# What holds the opposed layer?

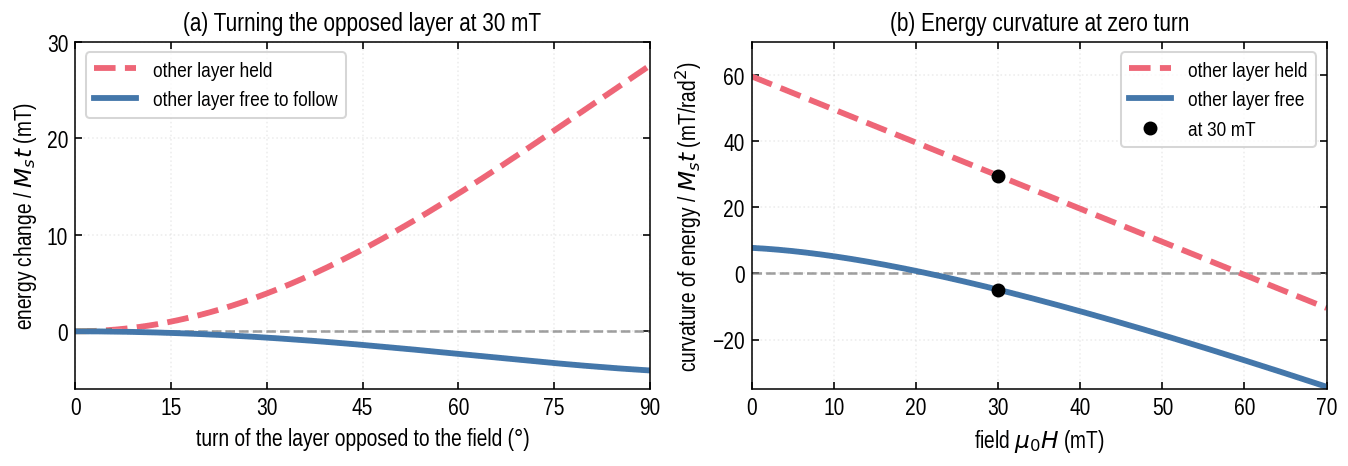

**Claim:** *In a synthetic antiferromagnet, the layer pointing against the field stays put until the field exceeds the exchange and anisotropy fields acting on it, together about 60 mT.*

The model has two identical, rigid macrospin layers at zero temperature, with the field along their easy axis. The exchange field is 55.6 mT and the anisotropy field 4.0 mT.

## One layer turns, or two

The dashed curves support the claim. With the other layer held, turning the opposed layer at 30 mT costs energy (a), and the curvature reaches zero near 60 mT (b).

Now free the other layer. In (a), the solid curve descends from the start: at half the claimed field, no barrier is left.

The left edge of (b) shows what has been lost. If both layers turn by the same angle, they stay antiparallel and exchange costs nothing. Only anisotropy resists, with a curvature of $2\times4.0=8$ mT/rad², close to where the solid curve begins. The large exchange field protects the layers' relative alignment, but hardly the direction of the pair.

## The slope reveals the lag

A perfectly antiparallel pair has no net moment, so the field could not destabilize it. The solid curve in (b) nevertheless bends downwards, because the other layer follows only partly. Let it turn by a fraction $r$ of the opposed layer's small turn. The pair then gains a moment along the field, and the slope of the solid curve is $-(1-r^2)$.

Between 20 and 40 mT, that curve falls from about 1 to about −11 mT/rad², a mean slope of −0.6. Hence $r\approx\sqrt{0.4}\approx0.6$ around 30 mT. Near zero field the curve is much flatter, so the layers turn almost together.

The antiparallel state loses local stability where the solid curve crosses zero. Read that field from (b): it is little more than a third of the one claimed.